APPENDIX: GROWTH AND AREAL COVERAGE OF GALLIUM DROPLETS ON GaAs(001)

Premises and conventions

Ga atoms and As₂ molecules reach a GaAs(001) surface at constant rates. Every arriving Ga atom stays. The crystal takes up one Ga atom per As atom, and the Ga left over collects in droplets of pure liquid Ga with atomic volume V_a. Arsenic that lands on a droplet enters the crystal with the same probability as arsenic that lands beside it. The solid surface rises as a plane, and heights are measured from this moving plane.

Droplets nucleate together, at fixed positions and with number n per unit area. They neither merge nor dissolve, and no others form later. Each is a spherical cap with sphere radius R and contact angle q, measured through the liquid, with 0 < q ≤ π/2 unless stated otherwise. The base radius is a = R sin q. The coverage θ is the summed base area per unit surface area. While the bases are disjoint, it is the covered fraction of the surface. Fluxes count particles per unit area and time, and angles in formulas are in radians.

PROBLEM 1. The excess flux and the droplet clock

The Ga flux is J_G and the As₂ flux is J₂. A fraction s of the As₂ molecules is incorporated, each with both atoms; the rest leaves. Both fluxes start at clock time τ = 0 on a surface without excess Ga. The surface layer first takes up N_s excess Ga atoms per unit area and then keeps this amount. Droplets start from zero volume when the layer is full. Find the excess flux F and the amount of Ga in the droplets at time τ.

Solution

The incorporated As₂ supplies 2 s J₂ arsenic atoms per unit area and time. The crystal binds an equal number of Ga atoms, so the excess flux is

F = J_G − 2 s J₂.

Excess Ga accumulates if F > 0, that is, if s J₂ < J_G/2. This inequality is the meaning of insufficient arsenic here.

By time τ the excess amounts to F τ atoms per unit area. The surface layer is full at

τ₀ = N_s/F.

For τ ≥ τ₀ the droplets hold F τ − N_s = F (τ − τ₀) atoms per unit area. With the droplet time t = τ − τ₀, this amount is F t. Power laws in t are therefore power laws in the time since droplet onset, not in the time since the fluxes started.

PROBLEM 2. The volume of a droplet

Derive the volume of a spherical cap from R and q.

Solution

Let the solid surface be z = 0 and place the centre of the sphere at z = −R cos q. The sphere then cuts the surface in a circle of squared radius R² − R² cos² q = R² sin² q, which confirms a = R sin q. At this circle the slope of the profile is −tan q, so the angle inside the liquid is q. The top of the droplet lies at z = R (1 − cos q).

A horizontal section at height z has area π [R² − (z + R cos q)²]. With u = (z + R cos q)/R the volume becomes

V = π R³ ∫ (1 − u²) du, from u = cos q to u = 1
  = π R³ [2/3 − cos q + (cos³ q)/3]
  = (π R³/3) g(q),

where

g(q) = 2 − 3 cos q + cos³ q = (1 − cos q)² (2 + cos q).

For q = π/2 this gives g = 2 and V = 2π R³/3, the volume of a hemisphere. For q = π it gives g = 4 and the volume of the full sphere.

PROBLEM 3. The radius as a function of time

All droplets receive excess Ga at the same rate. Find R(t). Then find how the result changes if nucleation at t = 0 suddenly transfers N_n atoms per unit area from the surface layer to the droplets, after which the layer keeps its reduced content.

Solution

A unit area receives F atoms per unit time and shares them among n droplets. Each droplet thus gains volume at the rate

dV/dt = V_a F/n.

Since q is constant, V = π g R³/3 gives dV/dt = π g R² dR/dt. Hence

d(R³)/dt = 3 V_a F/(π n g) ≡ K.

With R = 0 at t = 0, integration yields

R(t) = [3 V_a F t/(π n (2 − 3 cos q + cos³ q))]^(1/3).

The growth rate is dR/dt = R/(3t). It falls as t^(−2/3), although each droplet gains volume at a constant rate: the same volume is spread over a growing cap.

With the sudden transfer, each droplet starts with volume V_a N_n/n. Its initial radius R₀ obeys R₀³ = 3 V_a N_n/(π n g), and

R³ = R₀³ + K t.

The ratio of this radius to the one without transfer is (1 + N_n/(F t))^(1/3). It tends to 1 when F t becomes large compared with N_n. The following problems take N_n = 0.

PROBLEM 4. The coverage and its dependence on density and angle

Find θ(t) for equal droplets. Show how it depends on n and on q at a fixed amount of excess Ga.

Solution

Each base has area π R² sin² q, so

θ = n π R² sin² q.

Let D = V_a F t be the thickness that the droplet liquid would have as a uniform layer. Problem 3 gives R³ = 3 D/(π n g), and therefore

θ = (π n)^(1/3) (3 D)^(2/3) Φ(q), with Φ = sin² q/g^(2/3).

Since D is proportional to t, the coverage grows as n^(1/3) t^(2/3). At fixed D, an eightfold density halves R and doubles θ. The density enters with a positive power because the base area of a droplet grows more slowly than its volume.

For the angle, write c = cos q. The factors of g and sin² q = (1 − c)(1 + c) give

Φ = (1 + c)/[(1 − c)^(1/3) (2 + c)^(2/3)].

Its logarithmic derivative is

d ln Φ/dc = 1/(1 + c) + 1/[3 (1 − c)] − 2/[3 (2 + c)]
          = 2/[(1 − c²)(2 + c)].

With dc = −sin q dq this becomes

d ln θ/dq = −2/[sin q (2 + cos q)] at fixed n and D.

The derivative is negative: at equal volume, flatter droplets cover more of the surface.

The restriction q ≤ π/2 makes the base the widest section. For q > π/2 the widest section is the equator of the sphere, which lies above the surface. Seen from above, such a droplet hides the area π R², while its contact area remains π R² sin² q. The two meanings of coverage then differ.

PROBLEM 5. Droplets of unequal volume

Let the droplets have the same contact angle but different volumes v, with mean v̄. Show that equal volumes give the largest θ at fixed n and D. Evaluate the reduction for volumes spread uniformly between 0 and 2 v̄.

Solution

At fixed q the base area is proportional to v^(2/3). With x = v/v̄, the coverage is

θ = θ_eq ⟨x^(2/3)⟩,

where θ_eq is the coverage of Problem 4 and the brackets denote the average over droplets. By definition ⟨x⟩ = 1.

Set y = x^(1/3) ≥ 0. Then

1 + (2/3)(x − 1) − x^(2/3) = (2y³ − 3y² + 1)/3 = (y − 1)² (2y + 1)/3 ≥ 0.

Averaging the left side gives 1 − ⟨x^(2/3)⟩ ≥ 0, so θ ≤ θ_eq. Equality requires y = 1 for every droplet, apart from a set of zero weight.

For the uniform spread, x has probability density 1/2 between 0 and 2. Thus

⟨x^(2/3)⟩ = (1/2) ∫ x^(2/3) dx, from 0 to 2
          = (3/5) 2^(2/3) = 0.952.

If the distribution of x does not change with time, this factor is constant. The law θ ∝ t^(2/3) then survives with a smaller prefactor.

PROBLEM 6. The time of first contact

Equal droplets sit at fixed positions, and the smallest distance between two centres is d = δ/√n, where δ is a pure number. Find the droplet time t_c at which two droplets first touch, and the coverage at that time. What does a square lattice give?

Solution

For q ≤ π/2 the base is the widest section, so two equal droplets first touch at their bases. This happens when 2 R sin q = d. Inserting R = d/(2 sin q) into R³ = K t gives

t_c = [π n g/(3 V_a F)] [d/(2 sin q)]³.

The coverage at contact follows from a = d/2:

θ_c = n π d²/4 = π δ²/4.

It depends on the arrangement through δ, but not on q, F or V_a. In a square lattice the nearest distance is 1/√n, so δ = 1 and θ_c = π/4.

At fixed n, halving the smallest distance shortens t_c by a factor of 8 and reduces θ_c by a factor of 4. The closest pair therefore sets the end of the disjoint regime, not the mean spacing. Up to t_c all bases are disjoint, and θ is the covered fraction.

PROBLEM 7. Ga droplets on GaAs(001) under insufficient As

Consider a model of a GaAs(001) surface with the set fluxes J_G = 6 × 10¹⁴ cm⁻² s⁻¹ and J₂ = 3.2 × 10¹⁴ cm⁻² s⁻¹. The following parameters are assumed:

incorporated fraction of As₂: s = 0.75
excess Ga held by the surface layer: N_s = 3 × 10¹⁴ cm⁻²
atomic volume in the liquid: V_a = 0.02 nm³
contact angle: q = 60°
droplet density: n = 10⁹ cm⁻²
smallest centre distance in units of 1/√n: δ = 0.6

(a) Find the excess flux and the onset time.
(b) Find the droplet size and the coverage at clock times of 50 s, 100 s and 300 s.
(c) Check that the droplets are still separate.
(d) At what clock time does the coverage reach 0.05?
(e) At τ = 100 s, how strongly does the coverage respond to small changes of J₂ and q?
(f) What is the coverage at τ = 100 s if the volumes have the uniform spread of Problem 5?

Solution

All results below belong to this model, since they rest on the assumed parameters.

(a) The crystal binds 2 s J₂ = 4.80 × 10¹⁴ Ga atoms per cm² and second. The excess flux is

F = J_G − 2 s J₂ = 1.20 × 10¹⁴ cm⁻² s⁻¹,

which is positive, so excess Ga accumulates. Droplets start at τ₀ = N_s/F = 2.50 s.

(b) The shape factor is g = 0.625. With t = τ − τ₀, the formulas of Problems 3 and 4 give:

τ = 50 s: t = 47.5 s, R = 55.8 nm, a = 48.4 nm, θ = 0.0735
τ = 100 s: t = 97.5 s, R = 71.0 nm, a = 61.5 nm, θ = 0.119
τ = 300 s: t = 298 s, R = 103 nm, a = 89.2 nm, θ = 0.250

At the middle time each droplet contains F t/n = 1.17 × 10⁷ atoms and is R (1 − cos q) = 35.5 nm high. Spread out evenly, the liquid would form a layer of thickness D = 2.34 nm.

From the first to the last time, the coverage grows by a factor of 3.40. The power 2/3 applied to the clock times themselves would give 3.30. The onset delay makes the actual factor larger, because subtracting the same τ₀ from both times raises their ratio.

(c) The closest centres are d = δ/√n = 190 nm apart. Problem 6 gives first contact at t_c = 358 s, or at clock time τ₀ + t_c = 361 s. This is later than all three times in (b). The listed values of θ are therefore covered fractions of the surface. At first contact the coverage would be π δ²/4 = 0.283.

(d) Solving the coverage law for the droplet time gives

t = θ^(3/2)/[3 V_a F (π n)^(1/2) Φ^(3/2)].

With Φ = 1.03, a coverage of 0.05 is reached at t = 26.7 s, which is the clock time τ = 29.2 s.

(e) At fixed clock time and fixed n, q and s, the coverage is proportional to (F τ − N_s)^(2/3). Since dF/dJ₂ = −2 s,

d ln θ/d ln J₂ = −(2/3) · 2 s J₂ τ/(F τ − N_s) = −2.74.

To first order, raising the As₂ flux by 1 percent lowers the coverage by 2.74 percent. The response is larger than the change of flux because the droplets receive the difference of two larger fluxes.

The coverage θ is plotted against the As₂ flux J₂ at the clock times 50 s, 100 s and 300 s, with J_G = 6 × 10¹⁴ cm⁻² s⁻¹, s = 0.75, N_s = 3 × 10¹⁴ cm⁻², V_a = 0.02 nm³, q = 60° and n = 10⁹ cm⁻² held fixed. Each curve falls more and more steeply as J₂ rises, because the incorporated arsenic leaves less and less excess Ga for the droplets. All plotted coverages lie below the value 0.283 at first contact, so they are covered fractions of the surface.

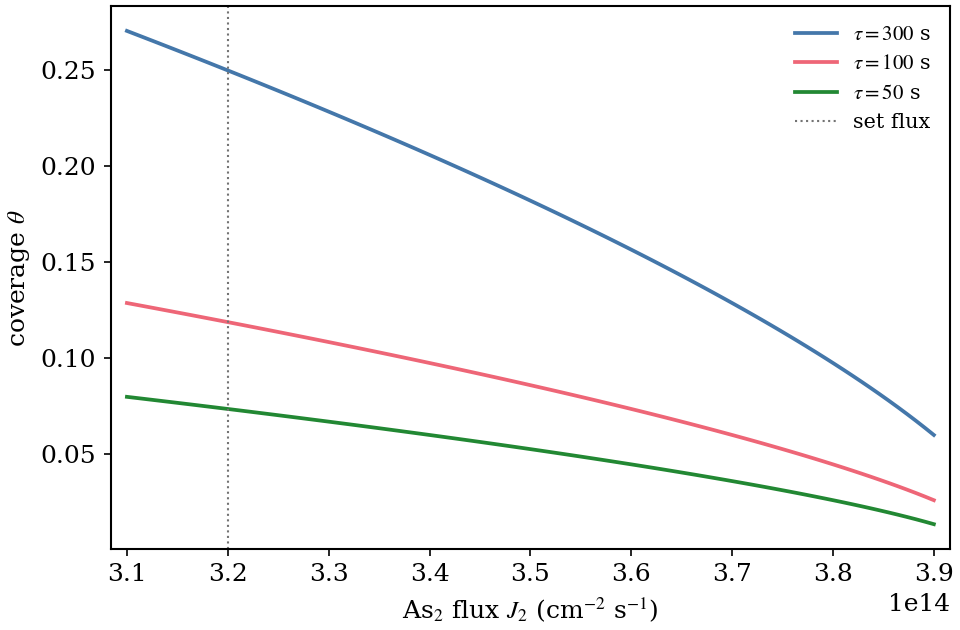

For the angle, Problem 4 gives d ln θ/dq = −2/[sin q (2 + cos q)]. To first order, a contact angle larger by 1° lowers the coverage by 1.61 percent at the same droplet volume.

(f) The largest droplet has twice the mean volume, so its base radius is at most 2^(1/3) a = 77.4 nm. Twice this radius is still smaller than d, so the bases remain disjoint for every assignment of volumes to positions. The covered fraction is

θ = (3/5) 2^(2/3) θ_eq = 0.113,

compared with θ_eq = 0.119 for equal droplets.